# Error amplification at the endpoint of germanium condensation

## Question

A model silicon–germanium film on a buried oxide covers a 300 mm wafer. Assume a nominal starting thickness $H_i$ = 100 nm and a uniform germanium fraction $x_i$ = 0.15. The starting thickness ranges from $H_i-w/2$ to $H_i+w/2$, with $w$ = 1 nm. An oxide of uniform thickness $X$ is grown until the nominal site is $H_f$ = 20 nm thick. Assume $r$ = 2.25 for the oxide thickness grown per unit film thickness consumed.

Predict, first by reasoning and then by calculation, how the final germanium fraction $x_f$, or its spread over the wafer, responds to each separate change.

- (a) The oxide is 1 % thicker.
- (b) The thickest or thinnest site replaces the nominal one.
- (c) The starting fraction rises by 1 % of its value.
- (d) The endpoint is lowered to 16 nm. Can the sensitivity grow without bound?
- (e) The starting film is half as thick and twice as rich, with $w$ and $H_f$ unchanged.
- (f) The oxide is made proportional to the local starting thickness.

## Solution

### Premises and response formula

Only silicon is oxidized, and all germanium stays in the film. Silicon and germanium atoms occupy equal volumes, and $r$ is constant. The film is mixed through its thickness, but nothing moves laterally, so the wafer diameter does not enter. The oxide thickness is prescribed independently of composition.

Conservation of germanium and the consumption of silicon give

$$x_fH_f=x_iH_i,\qquad H_f=H_i-\frac Xr,\qquad x_f=\frac{x_iH_i}{H_i-X/r},\tag{1}$$

valid while $x_f\le 1$. Logarithmic differentiation yields

$$\frac{dx_f}{x_f}=\frac{dx_i}{x_i}+\frac{dX}{rH_f}-\left(\frac1{H_f}-\frac1{H_i}\right)dH_i.\tag{2}$$

With the enrichment $G=H_i/H_f$ and $X=r(H_i-H_f)$, this becomes

$$\frac{dx_f}{x_f}=\frac{dx_i}{x_i}+(G-1)\left(\frac{dX}{X}-\frac{dH_i}{H_i}\right).\tag{3}$$

The nominal process has $X$ = 180 nm, $x_f$ = 0.750 and an amplification factor $G-1$ = 4.0.

### (a) Thicker oxide

*Reasoning.* Extra oxide removes silicon and no germanium, so $x_f$ rises. The consumed thickness is $G-1$ times the remaining thickness, so the first-order change is +4.0 %.

*Calculation.* For the finite step $\delta X$ = 1.8 nm, equation (1) gives

$$\frac{\delta x_f}{x_f}=\frac{\delta X}{rH_f-\delta X}.$$

The change is +4.17 %, and $x_f$ becomes 0.781.

### (b) Thicker or thinner site

*Reasoning.* Every site loses the same thickness, so a starting excess survives unchanged. An excess $w/2$ enlarges the final film by 2.5 % but adds only 0.5 % to its germanium. The thick site therefore ends poorer, by 2.0 % to first order, and the thin site richer.

*Calculation.* At fixed $X$,

$$\frac{\delta x_f}{x_f}=-\frac{(1/H_f-1/H_i)\,\delta H_i}{1+\delta H_i/H_f}.$$

This is −1.95 % at the thickest site and +2.05 % at the thinnest. The difference between their germanium fractions is

$$S=\frac{x_i(H_i-H_f)\,w}{H_f^2-w^2/4}.\tag{4}$$

Thus $S$ = 0.0300: a thickness spread of 1.0 % becomes a relative composition spread of 4.0 %.

### (c) Richer starting film

*Reasoning.* The thicknesses are unchanged, so $x_f$ rises in proportion to $x_i$, without amplification.

*Calculation.* Equation (1) is linear in $x_i$. The change is +1.0 %, giving $x_f$ = 0.7575.

### (d) Thinner endpoint

*Reasoning.* The same $w$ is a larger share of a thinner film, and that film is richer. To first order in $w$, the spread scales as $(H_i-H_f)/H_f^2$, so it should grow by a factor of 1.64.

*Calculation.* Equations (1) and (4) give $x_f$ = 0.938 and $S$ = 0.0493, up from 0.0300.

The thickness coefficients in equation (2) have a pole at $H_f=0$, but the silicon is exhausted earlier, at $H_f=x_iH_i$ = 15 nm. For a given starting film their magnitudes are therefore bounded:

| Error | Magnitude at 20 nm (% per nm) | Upper bound | Value of bound (% per nm) |
|---|---|---|---|
| Oxide thickness | 2.22 | $1/(rx_iH_i)$ | 2.96 |
| Starting thickness | 4 | $(1-x_i)/(x_iH_i)$ | 5.67 |

The thinnest site runs out of silicon first, when $X/r=(1-x_i)(H_i-w/2)$. Equation (4) thus requires a nominal endpoint of at least $x_iH_i+(1-x_i)w/2$ = 15.4 nm, which the lowered endpoint satisfies.

### (e) Thinner, richer starting film

*Reasoning.* The product $x_iH_i$ is unchanged, and so is the nominal $x_f$. An excess thickness now brings twice as much germanium, which offsets more of the dilution. The spread should shrink with $1/H_f-1/H_i$, to 0.75 of its former value.

*Calculation.* Equation (4) gives $S$ = 0.0225. The required oxide falls to 67.5 nm and $G-1$ to 1.5, so the relative oxide error of part (a) now changes $x_f$ by +1.5 % to first order. The response per nanometre of oxide, $1/(rH_f)$, is unchanged.

Equation (4), which gives the spreads in parts (d) and (e), is plotted against the endpoint $H_f$ for both starting films at fixed $w$ = 1 nm. The spread rises ever more steeply as the endpoint is lowered, and the thinner, richer film has the smaller spread throughout. The plot stops on the left at 15.4 nm, where the thinnest site of the original film runs out of silicon and that film's spread reaches its largest value, 0.0534.

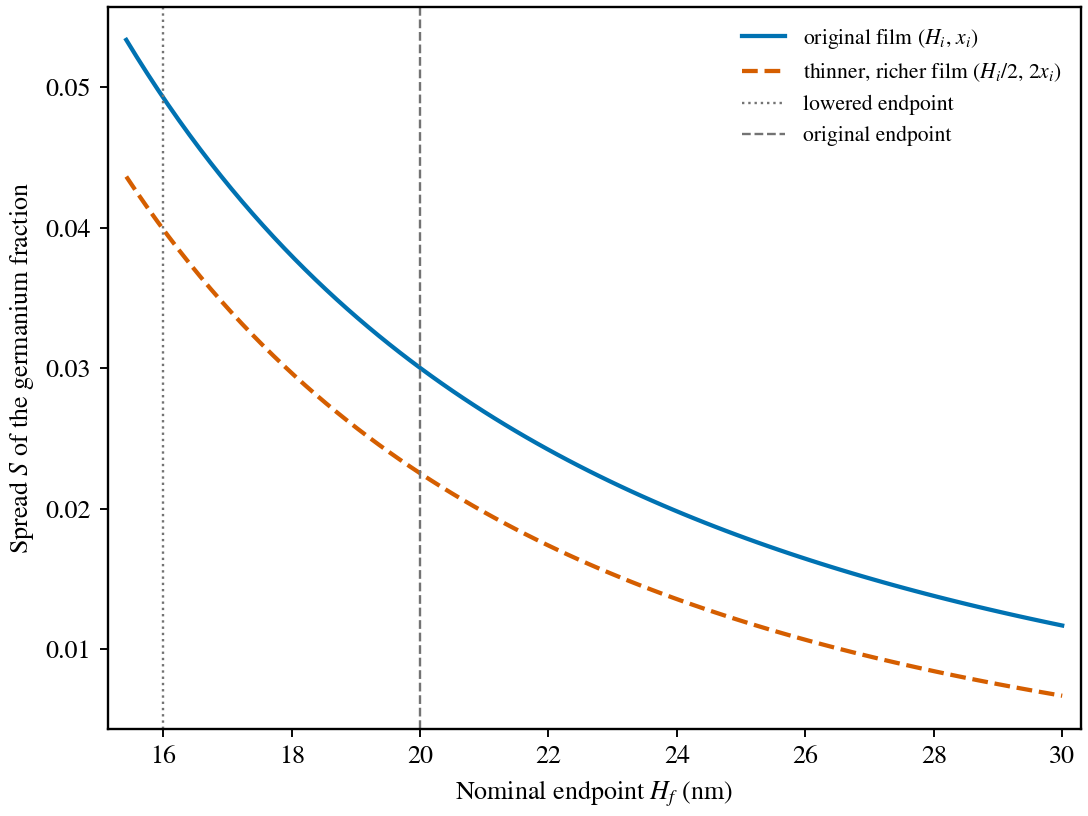

### (f) Oxide proportional to the starting thickness

*Reasoning.* At fixed $x_i$, equation (1) depends on the thicknesses through $X/H_i$ alone. Holding this ratio constant removes the composition spread.

*Calculation.* Equation (3) vanishes for $dX/X=dH_i/H_i$, that is, for

$$\delta X=r\left(1-\frac{H_f}{H_i}\right)\delta H_i.$$

The oxide must be 1.8 nm thicker at the thickest site than at the thinnest. Then $S=0$, and the final thickness spread falls from $w$ to $w/G$ = 0.20 nm. No oxide profile makes both composition and thickness uniform, because their product equals $x_iH_i$, which varies over the wafer.